# Appendix A. The fastest-growing ripple on a strained SiGe film

A film under misfit stress lowers its elastic energy by rippling, but raises its surface energy. The balance fixes a critical wavelength, and the mode of mass transport selects the longer wavelength that grows fastest. This appendix derives that wavelength and its growth rate for surface diffusion and for exchange with the vapour.

## A.1 Premises and conventions

1. A film of mean thickness $d$ lies coherently, without dislocations, on a semi-infinite substrate. Both are isotropic and linearly elastic, with the same Young's modulus $E$ and Poisson ratio $\nu$. Mechanical equilibrium holds at each instant.
2. The alloy is treated as a single species of atomic volume $\Omega$, with a uniform and fixed composition. The misfit $\varepsilon$ is the stress-free linear strain of the film relative to the substrate, positive when the film has the larger lattice parameter.
3. The surface is free of traction. Its energy $\gamma$ per unit area is independent of orientation, strain and film thickness.
4. The temperature $T$ is uniform and constant; $k_B$ is Boltzmann's constant.
5. The ripple has amplitude $a$ and wavenumber $k=2\pi/\lambda>0$, with $ka\ll1$ and $a<d$. The modulation $\delta\mu$ that it causes in the chemical potential obeys $|\delta\mu|\ll k_BT$.

Tensile stress is positive. The $z$ axis points out of the solid, $z=0$ is the mean surface, and the surface profile is

$$h(x,t)=a(t)\cos kx. \tag{A1}$$

To first order in $a$, different Fourier components evolve independently, and by isotropy all directions in the plane are equivalent. It therefore suffices to study (A1). The growth rate $s$ is defined by $da/dt=sa$.

## A.2 The flat film

Hooke's law relates the elastic strain $e_{ij}$ to the stress $\sigma_{ij}$, with summation over repeated indices:

$$e_{ij}=\frac{(1+\nu)\sigma_{ij}-\nu\,\sigma_{ll}\,\delta_{ij}}{E}. \tag{A2}$$

Coherence imposes $e_{xx}=e_{yy}=-\varepsilon$ in the film, and the free surface imposes $\sigma_{zz}=0$. The stress is then biaxial, $\sigma_{xx}=\sigma_{yy}=\sigma_0$. This stress and the elastic energy density $w=\tfrac12\sigma_{ij}e_{ij}$ take the values

$$\sigma_0=-\frac{E\varepsilon}{1-\nu},\qquad w_0=\frac{E\varepsilon^2}{1-\nu}. \tag{A3}$$

## A.3 The stress field of the ripple

Write the stress as that of the flat film plus a correction $\delta\sigma_{ij}$ of first order in $a$. The flat solution already accommodates the misfit, so the correction obeys the equations of elasticity without sources. Its displacement and traction are continuous at the interface, across which the elastic constants do not change. The correction is therefore that of a homogeneous half-space and does not depend on $d$.

The ripple does not vary along $y$, and the substrate fixes the length in that direction. The correction is thus a plane strain, $\delta e_{yy}=0$, and (A2) gives $\delta\sigma_{yy}=\nu(\delta\sigma_{xx}+\delta\sigma_{zz})$. Force balance is satisfied by an Airy function $\phi$, with

$$\delta\sigma_{xx}=\partial_z^2\phi,\qquad \delta\sigma_{zz}=\partial_x^2\phi,\qquad \delta\sigma_{xz}=-\partial_x\partial_z\phi .$$

Compatibility of the strains requires $\nabla^4\phi=0$. The solution that has the symmetry of the ripple and decays as $z\to-\infty$ is

$$\phi=(C_1+C_2z)\,e^{kz}\cos kx .$$

To first order the outward normal has $x$ and $z$ components $(-\partial_xh,\,1)$. Zero traction means $\sigma_{xz}-\sigma_{xx}\partial_xh=0$ and $\sigma_{zz}-\sigma_{xz}\partial_xh=0$ on the surface. Dropping products of first-order quantities leaves, at $z=0$,

$$\delta\sigma_{xz}=\sigma_0\,\partial_xh=-\sigma_0ak\sin kx,\qquad \delta\sigma_{zz}=0. \tag{A4}$$

The second condition gives $C_1=0$. The shear stress at $z=0$ is then $kC_2\sin kx$, so the first gives $C_2=-\sigma_0a$. Differentiating $\phi$ yields

$$\begin{aligned}
\delta\sigma_{xx}&=-\sigma_0ak\,(2+kz)\,e^{kz}\cos kx,\\
\delta\sigma_{zz}&=\sigma_0ak^2z\,e^{kz}\cos kx,\\
\delta\sigma_{xz}&=-\sigma_0ak\,(1+kz)\,e^{kz}\sin kx .
\end{aligned} \tag{A5}$$

At the surface $\delta\sigma_{xx}=-2\sigma_0kh$: the magnitude of the stress falls on the crests and rises in the troughs.

Since $\partial w/\partial e_{ij}=\sigma_{ij}$, the first-order change of the energy density is $\delta w=\sigma_0(\delta e_{xx}+\delta e_{yy})=\sigma_0\,\delta e_{xx}$. At the surface $\delta\sigma_{zz}=0$ and $\delta\sigma_{yy}=\nu\,\delta\sigma_{xx}$, so (A2) gives $\delta e_{xx}=(1-\nu^2)\,\delta\sigma_{xx}/E$. With (A3),

$$\delta w=-\frac{2(1-\nu^2)\sigma_0^2}{E}\,kh=-2M\varepsilon^2kh,\qquad M\equiv E\,\frac{1+\nu}{1-\nu}. \tag{A6}$$

## A.4 Chemical potential and critical wavelength

Advance the surface along its normal by a small distance $\zeta$, which adds $\zeta/\Omega$ atoms per unit area. The added material carries the free energy of the unstressed solid, $\mu_0$ per atom, and the elastic energy $w\zeta$ per unit area. The area grows by the fraction $\kappa\zeta$, where the curvature $\kappa$ is positive on a crest. Readjustment of the displacements in the existing solid contributes nothing at first order in $\zeta$, because the elastic energy is stationary at equilibrium with a traction-free surface. The free energy per added atom is therefore

$$\mu=\mu_0+\Omega\,(w+\gamma\kappa). \tag{A7}$$

To first order $\kappa=-\partial_x^2h=k^2h$. Inserting (A6) and subtracting the flat-film value $\mu_0+\Omega w_0$ gives

$$\delta\mu=\Omega\,(\gamma k^2-2M\varepsilon^2k)\,h=-\Omega\gamma\,k\,(k_c-k)\,h, \tag{A8}$$

where

$$k_c=\frac{2M\varepsilon^2}{\gamma},\qquad \lambda_c=\frac{2\pi}{k_c}=\frac{\pi\gamma}{M\varepsilon^2}. \tag{A9}$$

Raising the amplitude by $da$ adds $\cos(kx)\,da/\Omega$ atoms per unit area locally, and none on average. Multiplying by $\mu$, averaging over a period and integrating from zero amplitude gives the free energy of the ripple per unit area:

$$\Delta F=\tfrac14\,\gamma\,k\,(k-k_c)\,a^2 .$$

Ripples with $\lambda>\lambda_c$ thus lower the free energy, and their crests have a lower chemical potential than their troughs. This is the Asaro–Tiller–Grinfeld instability. Because $k_c$ contains $\varepsilon^2$, compression and tension of equal magnitude act alike.

## A.5 Transport by surface diffusion

Let mobile atoms of areal density $n_s$ and isotropic diffusivity $D_s$ be in local equilibrium with the solid beneath them. The Nernst–Einstein relation gives their current per unit length, and conservation of atoms gives the motion of the surface. To first order,

$$j=-\frac{D_sn_s}{k_BT}\,\partial_x\delta\mu,\qquad \partial_th=-\Omega\,\partial_xj=\frac{\Omega D_sn_s}{k_BT}\,\partial_x^2\delta\mu .$$

Acting on (A8), $\partial_x^2$ supplies a factor $-k^2$. The growth rate is

$$s_d(k)=Bk^3(k_c-k),\qquad B=\frac{D_sn_s\Omega^2\gamma}{k_BT}. \tag{A10}$$

The derivative $ds_d/dk=Bk^2(3k_c-4k)$ changes from positive to negative at $k=3k_c/4$, which is therefore the maximum. There $s_d=B\,(3k_c/4)^3(k_c/4)$. With (A9), the fastest-growing wavelength and its rate are

$$\boxed{\;\lambda_d=\frac43\lambda_c,\qquad s_d^{\max}=\frac{27}{256}Bk_c^4=\frac{27}{16}\,\frac{D_sn_s\Omega^2M^4}{k_BT\,\gamma^3}\,\varepsilon^8\;} \tag{A11}$$

## A.6 Transport by exchange with the vapour

Now let atoms join the solid from an ideal vapour at a uniform flux $J_{\rm in}$, with a constant sticking coefficient and no limitation by transport in the gas. Let the flux of departing atoms be set by the local chemical potential of the solid. By detailed balance it equals the flux that would condense from a vapour in equilibrium with that part of the surface. The pressure of such a vapour is proportional to $\exp(\mu/k_BT)$. If $J_e$ is the evaporation flux of the flat strained film, the normal velocity is

$$v_n=\Omega\left[J_{\rm in}-J_e\exp\!\left(\frac{\delta\mu}{k_BT}\right)\right].$$

At zeroth order the mean surface moves at the velocity $\Omega(J_{\rm in}-J_e)$. This motion changes $d$, which does not enter (A8), and we measure $h$ from the moving mean surface. At first order $\partial_th=-\Omega J_e\,\delta\mu/k_BT$, so

$$s_v(k)=Ak(k_c-k),\qquad A=\frac{J_e\Omega^2\gamma}{k_BT}. \tag{A12}$$

The coefficient $A$ does not contain $J_{\rm in}$. Equation (A12) therefore covers net growth, equilibrium with the vapour, and free evaporation into vacuum, where $J_{\rm in}=0$.

The derivative $ds_v/dk=A(k_c-2k)$ changes from positive to negative at $k=k_c/2$. Hence

$$\boxed{\;\lambda_v=2\lambda_c,\qquad s_v^{\max}=\frac14Ak_c^2=\frac{J_e\Omega^2M^2}{k_BT\,\gamma}\,\varepsilon^4\;} \tag{A13}$$

The strain exponents in (A11) and (A13) refer to fixed $T$, $M$, $\gamma$, $\Omega$, $D_sn_s$ and $J_e$. Both wavelengths scale as $\varepsilon^{-2}$. The rates scale differently because diffusion involves two more spatial derivatives than local exchange, and each contributes a factor of order $k_c\propto\varepsilon^2$.

## A.7 Both modes together

When both modes act, their surface velocities add. With $q=k/k_c$,

$$s=Ak_c^2\,(1+\rho q^2)\,q\,(1-q),\qquad \rho=\frac{Bk_c^2}{A}=\frac{D_sn_sk_c^2}{J_e}. \tag{A14}$$

Setting $ds/dq=0$ gives $1-2q+\rho q^2(3-4q)=0$. The left side is positive for $0<q\le\tfrac12$ and negative for $q\ge\tfrac34$. The maximum $q_m$ lies between these bounds and satisfies

$$\rho=\frac{2q_m-1}{q_m^2\,(3-4q_m)}. \tag{A15}$$

The logarithmic derivative of the right side is $2/(2q_m-1)-2/q_m+4/(3-4q_m)$. It is positive on this interval, because $0<2q_m-1<q_m$. The root is therefore unique, and it rises from $\tfrac12$ to $\tfrac34$ as $\rho$ goes from zero to infinity.

The plot below shows the growth rate (A14), divided by its peak value, for exchange with the vapour alone ($\rho=0$), for both modes with $\rho=4$, and for surface diffusion alone ($\rho\to\infty$). All three curves fall to zero at $q=1$, since the critical wavelength does not depend on the mode of transport. The peak moves from $q=\tfrac12$ for vapour exchange, through $q_m$ = 0.70 at $\rho=4$, to $q=\tfrac34$ for diffusion.

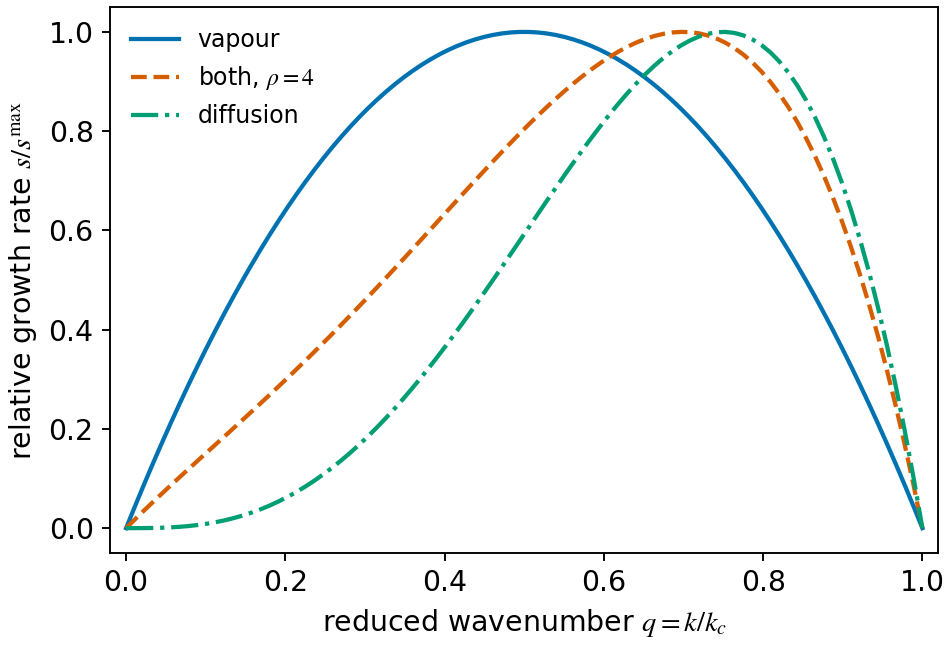

At the maximum $\partial s/\partial k=0$, so a change of $k_c$ alters the peak rate through the explicit factor $k_c-k$ in $s=(A+Bk^2)\,k\,(k_c-k)$. Since $k_c\propto\varepsilon^2$,

$$\frac{d\ln s^{\max}}{d\ln|\varepsilon|}=\frac{2k_c}{k_c-k}\bigg|_{k=q_mk_c}=\frac{2}{1-q_m}. \tag{A16}$$

The exponent runs from 4 for $\rho\ll1$ to 8 for $\rho\gg1$, in agreement with (A13) and (A11).

## A.8 Numerical illustration

Consider a model of a Si$_{1-c}$Ge$_c$ film on silicon, with Ge fraction $c$ = 0.3 and thickness 20 nm, annealed in vacuum at 750 °C. All parameters in the following table are assumed round values, so the results are those of the model.

| Parameter | Assumed value |
|---|---|
| Misfit per unit Ge fraction, $\varepsilon/c$ | 4 % |
| Young's modulus $E$ | 120 GPa |
| Poisson ratio $\nu$ | 0.25 |
| Surface energy $\gamma$ | 1 J/m² |
| Atomic volume $\Omega$ | 0.02 nm³ |
| Surface diffusivity $D_s$ | 10⁻⁶ cm²/s |
| Density of mobile atoms $n_s$ | 5 × 10¹¹ cm⁻² |
| Evaporation flux $J_e$ | 10¹⁰ cm⁻² s⁻¹ |

The misfit is 1.2 %, and (A3) gives $\sigma_0$ = −1.92 GPa. With $M$ = 200 GPa, (A9) gives $\lambda_c$ = 109 nm. The kinetic coefficients are $B$ = 1.42 × 10⁴ nm⁴/s and $A$ = 2.83 × 10⁻⁶ nm²/s. Equations (A11) and (A13) then give, for each mode acting separately:

| Mode | Fastest wavelength (nm) | Peak rate (s⁻¹) | Time for growth by a factor $e$ (s) |
|---|---|---|---|
| Surface diffusion | 145 | 0.0164 | 60.8 |
| Evaporation into vacuum | 218 | 2.35 × 10⁻⁹ | 4.26 × 10⁸ |

Here $\rho$ = 1.66 × 10⁷, so the model anneal lies in the diffusion limit $\rho\gg1$. The fastest ripple grows from an amplitude $a_1$ = 0.1 nm to $a_2$ = 1 nm in the time $\ln(a_2/a_1)/s_d^{\max}$ = 140 s.

At that point $ka$ = 0.043 and the amplitude of $\delta\mu/k_BT$ is 8.8 × 10⁻⁴. Evaporation has thinned the film by 2.8 × 10⁻⁴ nm, and the troughs remain above the substrate. Premise 5 thus holds throughout the interval.

Halving the misfit with the other parameters fixed would lengthen the fastest wavelength by a factor of 4, to 582 nm. The same amplification would then take $2^8$ times as long, or 3.59 × 10⁴ s.